# The dissociative-excitation floor in oxygen actinometry

## Statement

Oxygen actinometry infers the density of O atoms from the intensity of an O line, here the line at 844.6 nm, divided by the intensity of a line of admixed argon. Let the upper level O\* be fed by direct and by dissociative excitation,

$$\mathrm{e+O\to O^*+e},\qquad \mathrm{e+O_2\to O^*+O+e},$$

with rate coefficients $k_e$ and $k_{de}$ respectively. Under the premises listed below, a reading evaluated as though the direct channel acted alone gives the apparent ratio

$$R\equiv\left(\frac{n_{\mathrm O}}{n_{\mathrm{O_2}}}\right)_{\mathrm{app}}=x+f,\qquad x=\frac{n_{\mathrm O}}{n_{\mathrm{O_2}}},\qquad f=\frac{k_{de}}{k_e}. \tag{1}$$

The term $f$ is the floor, the value to which the reading tends as the atoms disappear. The relative overestimate is

$$\delta=\frac{R-x}{x}=\frac{k_{de}}{k_e}\,\frac{n_{\mathrm{O_2}}}{n_{\mathrm O}}. \tag{2}$$

For $x<f$ the molecules supply more than half of the light, and the uncorrected reading is more than twice the true ratio.

For Maxwellian electrons of mass $m$ and temperature $\theta=k_BT_e$, expressed as an energy, a cross section that steps from zero to $\sigma$ at a threshold $E_t$ has the rate coefficient

$$k(\sigma,E_t)=\sigma\bar v\left(1+\frac{E_t}{\theta}\right)e^{-E_t/\theta},\qquad \bar v=\sqrt{\frac{8\theta}{\pi m}}. \tag{3}$$

Let $E_e$ be the threshold for exciting a ground-state atom, $D$ the energy needed to split the molecule into two ground-state atoms, and $\sigma_e$ and $\sigma_{de}$ the step heights of the two channels. The dissociative channel opens at $E_e+D$, and

$$f=\frac{\sigma_{de}}{\sigma_e}\,\frac{\theta+E_e+D}{\theta+E_e}\,e^{-D/\theta}. \tag{4}$$

**It is wrong to use the ground-state excitation threshold $E_e$ for the dissociative channel.** That slip yields a false floor $f_w$, too large by the factor

$$\Phi=\frac{f_w}{f}=\frac{\theta+E_e}{\theta+E_e+D}\,e^{D/\theta}>1. \tag{5}$$

The attempt shown below contains this slip, and its answer is wrong. The proofs of Eqs. (1) to (5) follow it.

## Premises and setting

1. The observed volume is uniform, steady and optically thin, and each line is integrated over its whole profile.
2. O\* is populated by the two reactions above, and the argon level by direct impact on ground-state Ar. The model has no cascades and no stepwise excitation.
3. An excited O atom has the same loss rate whichever channel produced it.
4. The electrons are Maxwellian. The targets are in their ground states and at rest, and the recoil of their centre of mass is omitted.
5. Both oxygen cross sections are steps, each starting at the lowest energy that energy conservation allows.
6. The calibration of the two lines and the ratio $n_{\mathrm{Ar}}/n_{\mathrm{O_2}}$ are known. Here $n_{\mathrm{O_2}}$ is the density of molecules in the discharge itself.

The setting is a chamber-clean step monitored before and after a wall conditioning that doubles $n_{\mathrm O}$, with $n_{\mathrm{O_2}}$, $n_{\mathrm{Ar}}$ and $\theta$ held fixed. The parameters in the table are assumed values of a model discharge, and all numerical results belong to that model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Threshold of direct excitation | $E_e$ | 11 eV |
| Dissociation energy | $D$ | 5 eV |
| Direct cross section | $\sigma_e$ | 4.0 × 10⁻¹⁸ cm² |
| Dissociative cross section | $\sigma_{de}$ | 2.0 × 10⁻¹⁹ cm² |
| Electron temperature | $\theta$ | 3 eV |
| True ratio before conditioning | $x_1$ | 0.06 |

After conditioning the true ratio is $x_2=2x_1$ = 0.12. The model generates the readings $R_1$ = 0.0728 before and $R_2$ = 0.133 after. The problem is to recover from these readings the two atom fractions and the gain $G=x_2/x_1$.

## The wrong attempt

*This calculation is wrong. The subscript $w$ marks the quantities affected.*

The direct channel has the threshold $E_e$, so Eq. (3) gives

$$k_e=\sigma_e\bar v\left(1+\frac{E_e}{\theta}\right)e^{-E_e/\theta}, \tag{W1}$$

which is 5.53 × 10⁻¹¹ cm³/s. The attempt then argues that both channels end in the same upper level and therefore open at the same electron energy:

$$k_{de,w}=\sigma_{de}\bar v\left(1+\frac{E_e}{\theta}\right)e^{-E_e/\theta}, \tag{W2}$$

which is 2.77 × 10⁻¹² cm³/s. In the quotient everything cancels except the step heights:

$$f_w=\frac{k_{de,w}}{k_e}=\frac{\sigma_{de}}{\sigma_e}. \tag{W3}$$

This floor, $f_w$ = 0.0500, is subtracted from each reading:

$$x_w=R-f_w. \tag{W4}$$

The results are $x_{1,w}$ = 0.0228 and $x_{2,w}$ = 0.0828.

**Wrong answer:** conditioning has raised the O density by a factor $G_w$ = 3.63. Before conditioning the discharge lay below the floor, with 68.7 % of the line coming from molecules.

## The symptom

**The floor does not depend on the electron temperature.** Equation (W3) contains neither $\theta$ nor $D$, so it says that breaking the molecule costs nothing. A channel that must break a bond as well as excite an atom draws on faster electrons than one that merely excites. As the electrons cool, its rate must fall relative to the direct rate, and the floor must tend to zero. The floor $f_w$ stays where it is.

Two checks on the readings expose the same fault.

*Negative densities.* Since $x\ge0$, Eq. (1) allows no reading below the floor. Take the same model discharge at an assumed lower atom fraction $x_0$ = 0.02. It gives the reading $R_0$ = 0.0328, which lies below $f_w$. Equation (W4) turns this into $x_{0,w}$ = −0.0172, a negative density of atoms.

*The known doubling.* If the doubling is known independently, the two readings $R_1=x_1+f$ and $R_2=2x_1+f$ fix the floor:

$$f=2R_1-R_2. \tag{6}$$

This relation makes no use of the dissociative cross section. It gives 0.0128, against the 0.0500 of the attempt.

## The faulty line

The faulty line is (W2). Equation (W1) is correct, and (W3) and (W4) follow correctly from what precedes them.

Take the zero of energy at two separated ground-state atoms at rest. The molecule then has the energy $-D$. The products O\* + O have the energy $E_e+K$, where $K\ge0$ is the kinetic energy of their relative motion. The electron must supply the difference,

$$(E_e+K)-(-D)=E_e+D+K\ \ge\ E_e+D.$$

By premise 5 the dissociative threshold is therefore

$$E_{de}=E_e+D, \tag{7}$$

which is 16 eV in the model. The two channels share an upper level but start from different states, and a threshold is the difference between the final and initial energies.

Equation (W2) counts electrons with energies between $E_e$ and $E_e+D$ as producing O\* from molecules. Each such event would violate energy conservation.

## The mended derivation

### The reading

Let $n^*$ be the density of O\*, $\Gamma$ its total loss rate and $n_e$ the electron density. The steady-state balance is

$$\Gamma n^*=n_e\left(k_en_{\mathrm O}+k_{de}n_{\mathrm{O_2}}\right).$$

With the transition probability $A$ of the line and a detection factor $\eta$, the signal is $I_{\mathrm O}=\eta An^*$. The argon level obeys a balance of the same form with a single source. Writing $C_{\mathrm O}=\eta A/\Gamma$, and $C_{\mathrm{Ar}}$ for the corresponding factor of the argon line,

$$I_{\mathrm O}=C_{\mathrm O}n_e\left(k_en_{\mathrm O}+k_{de}n_{\mathrm{O_2}}\right),\qquad I_{\mathrm{Ar}}=C_{\mathrm{Ar}}n_ek_{\mathrm{Ar}}n_{\mathrm{Ar}},$$

where $k_{\mathrm{Ar}}$ is the excitation rate coefficient of the argon level. The electron density cancels in the quotient. The apparent ratio is defined as the combination that would equal $x$ if $k_{de}$ were zero:

$$R=\frac{C_{\mathrm{Ar}}k_{\mathrm{Ar}}}{C_{\mathrm O}k_e}\,\frac{n_{\mathrm{Ar}}}{n_{\mathrm{O_2}}}\,\frac{I_{\mathrm O}}{I_{\mathrm{Ar}}}=\frac{k_en_{\mathrm O}+k_{de}n_{\mathrm{O_2}}}{k_en_{\mathrm{O_2}}}=x+f.$$

This proves Eq. (1), and Eq. (2) follows on subtracting $x$ and dividing by $x$. The factor that converts the intensity ratio into $R$ does not contain $k_{de}$, so the slip leaves the readings themselves untouched.

The molecular share of the line is $f/(x+f)$, which exceeds one half for $x<f$. If the floor is subtracted with a relative error $\epsilon$, the inferred ratio is $R-(1+\epsilon)f=x-\epsilon f$. Its relative error is $-\epsilon f/x$. Below the floor, therefore, the uncorrected reading is mainly a molecular signal, and a correction magnifies any relative error in $f$.

### The rate coefficients

The normalised Maxwellian distribution of the electron energy $E$ is

$$F(E)=\frac{2}{\sqrt\pi}\,\theta^{-3/2}\sqrt E\,e^{-E/\theta}.$$

Averaging the product of the step cross section and the speed $\sqrt{2E/m}$ gives

$$k(\sigma,E_t)=\sigma\int_{E_t}^\infty\sqrt{\frac{2E}{m}}\,F(E)\,dE=\frac{\sigma\bar v}{\theta^2}\int_{E_t}^\infty E\,e^{-E/\theta}\,dE.$$

Integration by parts gives $\theta(\theta+E_t)e^{-E_t/\theta}$ for the last integral, which proves Eq. (3). With the threshold of Eq. (7), the line that replaces (W2) is

$$k_{de}=\sigma_{de}\bar v\left(1+\frac{E_e+D}{\theta}\right)e^{-(E_e+D)/\theta}. \tag{8}$$

Dividing Eq. (8) by (W1) gives Eq. (4), and dividing (W3) by Eq. (4) gives the expression for $\Phi$ in Eq. (5). That $\Phi>1$ follows from

$$e^{D/\theta}>1+\frac D\theta>1+\frac{D}{\theta+E_e}.$$

### The temperature dependence

The logarithmic derivative of Eq. (4) is

$$\frac{d\ln f}{d\theta}=\frac{D}{\theta^2}-\frac{D}{(\theta+E_e)(\theta+E_e+D)}>0. \tag{9}$$

The floor thus rises monotonically with temperature. It tends to zero as $\theta\to0$, as the energy argument required, and to $\sigma_{de}/\sigma_e$ as $\theta\to\infty$. The wrong floor is the infinite-temperature limit of the correct one.

## Size of the error

In the model, Eq. (8) gives $k_{de}$ = 7.09 × 10⁻¹³ cm³/s, and the floor is $f$ = 0.0128, in agreement with Eq. (6). The attempt overstates both by the factor $\Phi$ = 3.90. The fraction $1-1/\Phi$ of its dissociative rate, or 74.4 %, comes from electrons below the true threshold.

Let $\Delta=f_w-f$ be the excess subtracted, here 0.0372. Then $x_w=x-\Delta$, which is negative for every $x<\Delta$. The uncorrected gain and the wrongly corrected gain are

$$G_{\mathrm{app}}=\frac{2x_1+f}{x_1+f}=2-\frac{f}{x_1+f},\qquad G_w=\frac{2x_1-\Delta}{x_1-\Delta}=2+\frac{\Delta}{x_1-\Delta}. \tag{10}$$

Omitting the correction understates the doubling. For $x_1>\Delta$, as here, the wrong correction overstates it. The difference $R_2-R_1=x_1$ is unaffected by any constant subtracted from both readings.

| Quantity | No correction | Wrong correction | Mended correction |
|---|---|---|---|
| Floor subtracted | 0 | 0.0500 | 0.0128 |
| Inferred ratio before | 0.0728 | 0.0228 | 0.0600 |
| Inferred ratio after | 0.133 | 0.0828 | 0.120 |
| Relative error before | +21.4 % | −62.0 % | 0 |
| Relative error after | +10.7 % | −31.0 % | 0 |
| Inferred gain | 1.82 | 3.63 | 2 |

The attempt overstates the gain by 81.5 %. It also misplaces the discharge relative to the floor. Before conditioning the true atom fraction is 4.68 times the floor, and the molecules supply 17.6 % of the line, against the 68.7 % claimed.

The next table repeats the calculation at further assumed temperatures. The other parameters are unchanged, and the readings are generated anew at each temperature.

| $\theta$ (eV) | Floor $f$ | Error factor $\Phi$ | Wrong gain $G_w$ |
|---|---|---|---|
| 2 | 0.00568 | 8.80 | 4.83 |
| 3 | 0.0128 | 3.90 | 3.63 |
| 4 | 0.0191 | 2.62 | 3.06 |
| 6 | 0.0281 | 1.78 | 2.57 |

An uncorrected reading is too high by $f$, and a wrongly corrected one is too low by $\Delta=(\Phi-1)f$. The wrong correction therefore gives a worse atom fraction than no correction when $\Phi>2$. By Eq. (9), $\Phi$ falls monotonically with temperature, and in the model it passes through 2 at $\theta$ = 5.20 eV. At the 3 eV of the chamber-clean step, the wrong correction leaves an error in the atom fraction 2.90 times as large as the one it was meant to remove.

The electron temperature $\theta$ is varied in the figure, which shows the floors $f$ and $f_w$ and their difference $\Delta$ at fixed $E_e$ = 11 eV, $D$ = 5 eV and $\sigma_{de}/\sigma_e$ = 0.050. The correct floor rises from zero and approaches the constant $f_w$ only at high temperature. The curves of $f$, the error left by no correction, and $\Delta$, the size of the error left by the wrong one, cross at 5.20 eV; the chamber-clean step lies on the colder side, where the wrong correction does more harm than none.

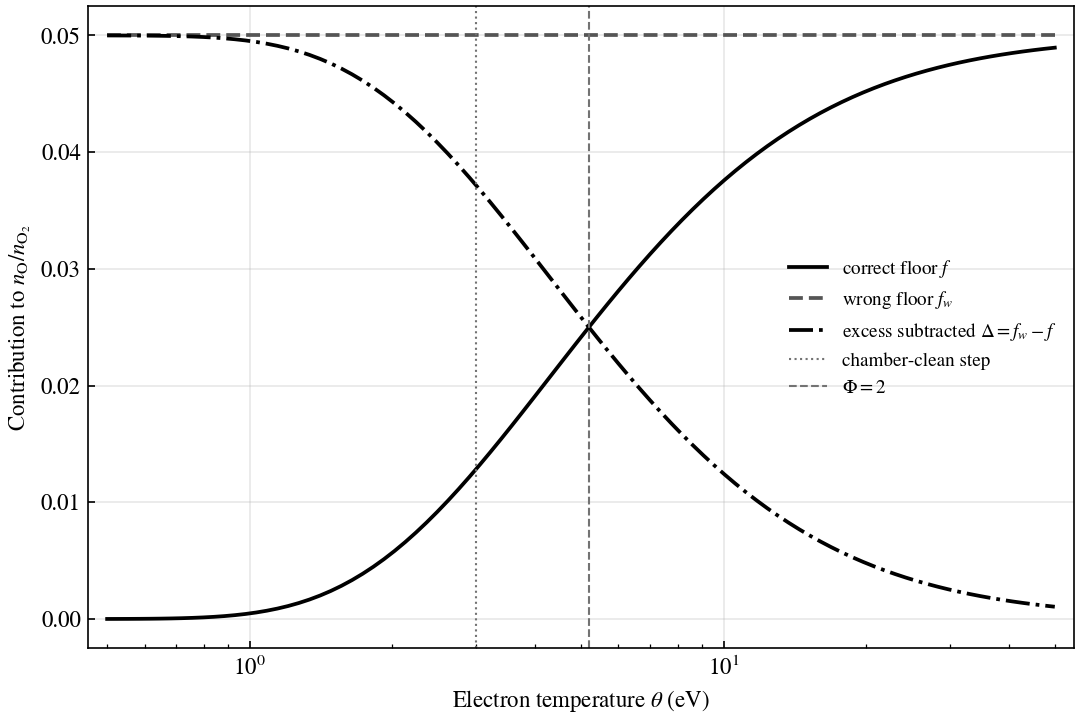

